# Apparent mobility of a 30 nm InGaAs-type channel

## The problem

A model InGaAs-type field-effect transistor has gate length $L$ = 30 nm, taken as the channel length, and works at $T$ = 300 K. The model has these parameters:

| Quantity | Value | Status |
|---|---|---|
| effective mass $m$, in free-electron masses | 0.045 | assumed |
| long-channel mobility $\mu$ | 8000 cm²/(V s) | assumed |
| sheet electron density $n_s$ | 2 × 10¹⁰ cm⁻² | given |
| drain bias $V$ across the channel | 1 mV | given |

The electrons occupy one parabolic, spin-degenerate subband. The contacts are equilibrium reservoirs that absorb every electron reaching them, and $V$ excludes any drop in series resistance. Here $q>0$ is the elementary charge and $k$ is Boltzmann's constant.

Define the apparent mobility by reading the current as if it were ordinary drift over a width $W$:

$$\frac{I}{W}=q n_s\,\mu_{\rm app}\frac{V}{L}.$$

1. Find $\mu_{\rm app}$ and the current per width.
2. Find how $\mu_{\rm app}$ changes if $\mu$ is doubled, and if instead $L$ is halved.

## Step 1: Check the statistics

For one parabolic subband with Boltzmann statistics, the occupation at the subband bottom is

$$f_0=\frac{\pi\hbar^2 n_s}{m kT}.$$

The data give $f_0$ = 0.0412. This is below one twentieth, so the solution uses Boltzmann statistics.

## Step 2: Find the flux in one direction

**Pause and predict.** At equilibrium, half the electrons move toward the drain. What is their mean velocity along the channel?

The velocity component $v$ along the channel has a Gaussian distribution with variance $kT/m$. The flux toward the drain, per unit width, is therefore

$$F_0=n_s\int_0^\infty v\,\frac{e^{-mv^2/2kT}}{\sqrt{2\pi kT/m}}\,dv
=n_s\sqrt{\frac{kT}{2\pi m}}=\frac{n_s}{2}v_T,$$

$$v_T=\sqrt{\frac{2kT}{\pi m}}.$$

So $v_T$ is the mean velocity of the drain-directed half.

Now insert the numbers. With $kT$ = 4.14 × 10⁻²¹ J and $m$ = 4.10 × 10⁻³² kg, and with 1 J/kg = 1 m²/s², the result is

$v_T$ = 2.536 × 10⁵ m/s.

## Step 3: Let electrons scatter back

Take elastic scattering. Let $1/\lambda$ be the probability per unit length that an electron's direction along the channel is reversed, the same for all states. At total energy $E$, let $f_+(x)$ and $f_-(x)$ be the occupations of drain-directed and source-directed states.

**Pause and predict.** Backscattering removes electrons from one stream and adds them to the other. Which combination of $f_+$ and $f_-$ stays constant along the channel?

To first order in the bias, the coefficients can be taken from the zero-bias channel, which is assumed uniform. The balance of the two streams is

$$\frac{df_+}{dx}=-\frac{f_+-f_-}{\lambda},\qquad
\frac{df_-}{dx}=-\frac{f_+-f_-}{\lambda}.$$

Subtracting the equations shows that $j=f_+-f_-$ is constant. Hence $f_+$ falls linearly:

$$f_+(L)=f_+(0)-\frac{jL}{\lambda}.$$

The source sets $f_+(0)=f_S$ and the drain sets $f_-(L)=f_D$. Since $f_+(L)=f_D+j$,

$$f_S-f_D=j\left(1+\frac{L}{\lambda}\right)
\quad\Longrightarrow\quad
j=\frac{\lambda}{\lambda+L}(f_S-f_D).$$

The factor $\lambda/(\lambda+L)$ is the transmission of the channel.

## Step 4: Turn the bias into a current

The drain's electrochemical potential lies $qV$ below the source's. In Boltzmann statistics this means $f_D=f_S e^{-qV/kT}$, so

$$f_S-f_D=f_S\left(1-e^{-qV/kT}\right)\simeq f_S\frac{qV}{kT}.$$

Here $qV/kT$ = 0.0387. The ratio of the full bracket to its linear term is 0.981, and the low-bias formula keeps the linear term.

The factor multiplying $f_S$ is the same at every energy. Summing velocity times occupation over the drain-directed states therefore gives $F_0$ times that factor:

$$\frac{I}{W}=q\,\frac{n_s v_T}{2}\,\frac{\lambda}{\lambda+L}\,\frac{qV}{kT}.$$

**Pause and predict.** Compare this with the definition of $\mu_{\rm app}$. Will the two lengths $L$ and $\lambda$ add directly, or will their reciprocals add?

Equating the two currents gives

$$\mu_{\rm app}=\frac{q v_T}{2kT}\,\frac{L\lambda}{L+\lambda},
\qquad
\frac{1}{\mu_{\rm app}}=\frac{2kT}{q v_T}\left(\frac1\lambda+\frac1L\right).$$

The reciprocals add. As $L\to\infty$, $\mu_{\rm app}$ must become the long-channel mobility, which identifies

$$\mu=\frac{q\lambda v_T}{2kT}.$$

The remaining term defines the ballistic mobility:

$$\boxed{\frac1{\mu_{\rm app}}=\frac1\mu+\frac1{\mu_B},\qquad
\mu_B=\frac{qLv_T}{2kT}}$$

## Step 5: Put in the numbers

**Pause and predict.** Which is smaller here, $\mu$ or $\mu_B$? The smaller one contributes the larger reciprocal.

The thermal voltage is $kT/q$ = 25.85 mV. The mean free path follows from the long-channel mobility:

$$\lambda=\frac{2(kT/q)\mu}{v_T}.$$

Its units are V · m²/(V s) ÷ (m/s) = m, and its value is $\lambda$ = 163 nm. Thus $L/\lambda$ = 0.184, and the transmission is 0.845.

The ballistic mobility is

$\mu_B$ = (3.00 × 10⁻⁸ m × 2.536 × 10⁵ m/s) / (2 × 0.02585 V) = 0.1472 m²/(V s) = 1472 cm²/(V s).

It is smaller than $\mu$, so it contributes the larger reciprocal. Combining the two,

$$\mu_{\rm app}=\frac{\mu\,\mu_B}{\mu+\mu_B},$$

**$\mu_{\rm app}$ = 1243 cm²/(V s).**

This is less than one fifth of the model's long-channel mobility.

For the current, the mobile charge per area is $qn_s$ = 3.20 × 10⁻⁵ C/m², and the mean field is $V/L$ = 3.33 × 10⁴ V/m. Their product with $\mu_{\rm app}$ = 0.1243 m²/(V s) has units C/(m s) = A/m:

**$I/W$ = 0.133 A/m**, which is the same number in µA/µm.

## Step 6: Change the channel

**Pause and predict.** Would doubling $\mu$ come close to doubling $\mu_{\rm app}$?

Keep $m$, $T$ and $L$ fixed. Then $\mu_B$ is unchanged, and doubling $\mu$ gives

$$\mu_{\rm app}'=\left(\frac1{2\mu}+\frac1{\mu_B}\right)^{-1}.$$

Its value is 1348 cm²/(V s), an increase of 8.42 percent. Doubling $\mu$ halves the smaller reciprocal and leaves the larger one alone.

Now restore $\mu$ and halve $L$. This halves $\mu_B$, so

$$\frac{\mu_{\rm app}(L/2)}{\mu_{\rm app}(L)}=\frac{\lambda+L}{2\lambda+L}.$$

The ratio is 0.542, and the new apparent mobility is 673.8 cm²/(V s).

As $L/\lambda\to0$, the ratio tends to 1/2. In that limit

$$\mu_{\rm app}\to\mu_B=\frac{qv_T}{2kT}L,$$

so the apparent mobility falls in proportion to channel length. The scattering rate per unit length has not changed: the fall comes from dividing a current that tends to a length-independent ballistic value by the field $V/L$, which grows as the channel shortens.

Apparent mobility $\mu_{\rm app}$ is plotted against channel length on logarithmic axes, together with its two limits $\mu_B$ and $\mu$, for fixed $T$ = 300 K, $m$ = 0.045 free-electron masses and $\mu$ = 8000 cm²/(V s). It follows $\mu_B$ in short channels and levels off toward $\mu$ in long ones. The two limits cross at $L=\lambda$ = 163 nm, where $\mu_{\rm app}$ is half of either.

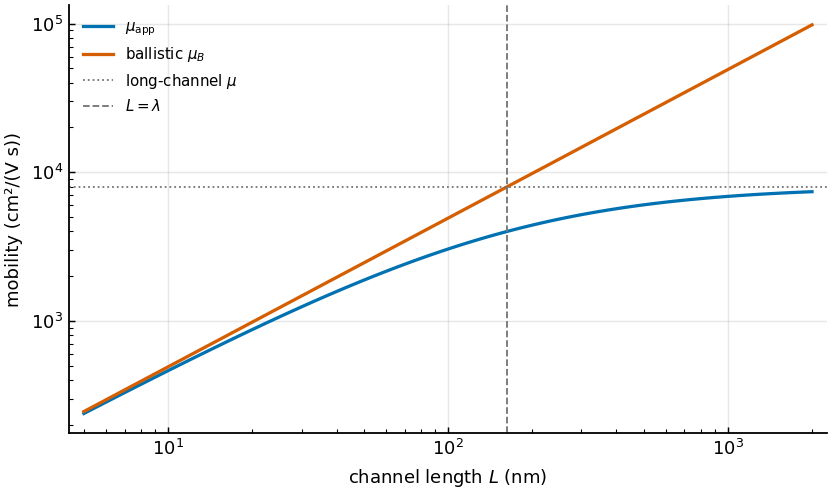

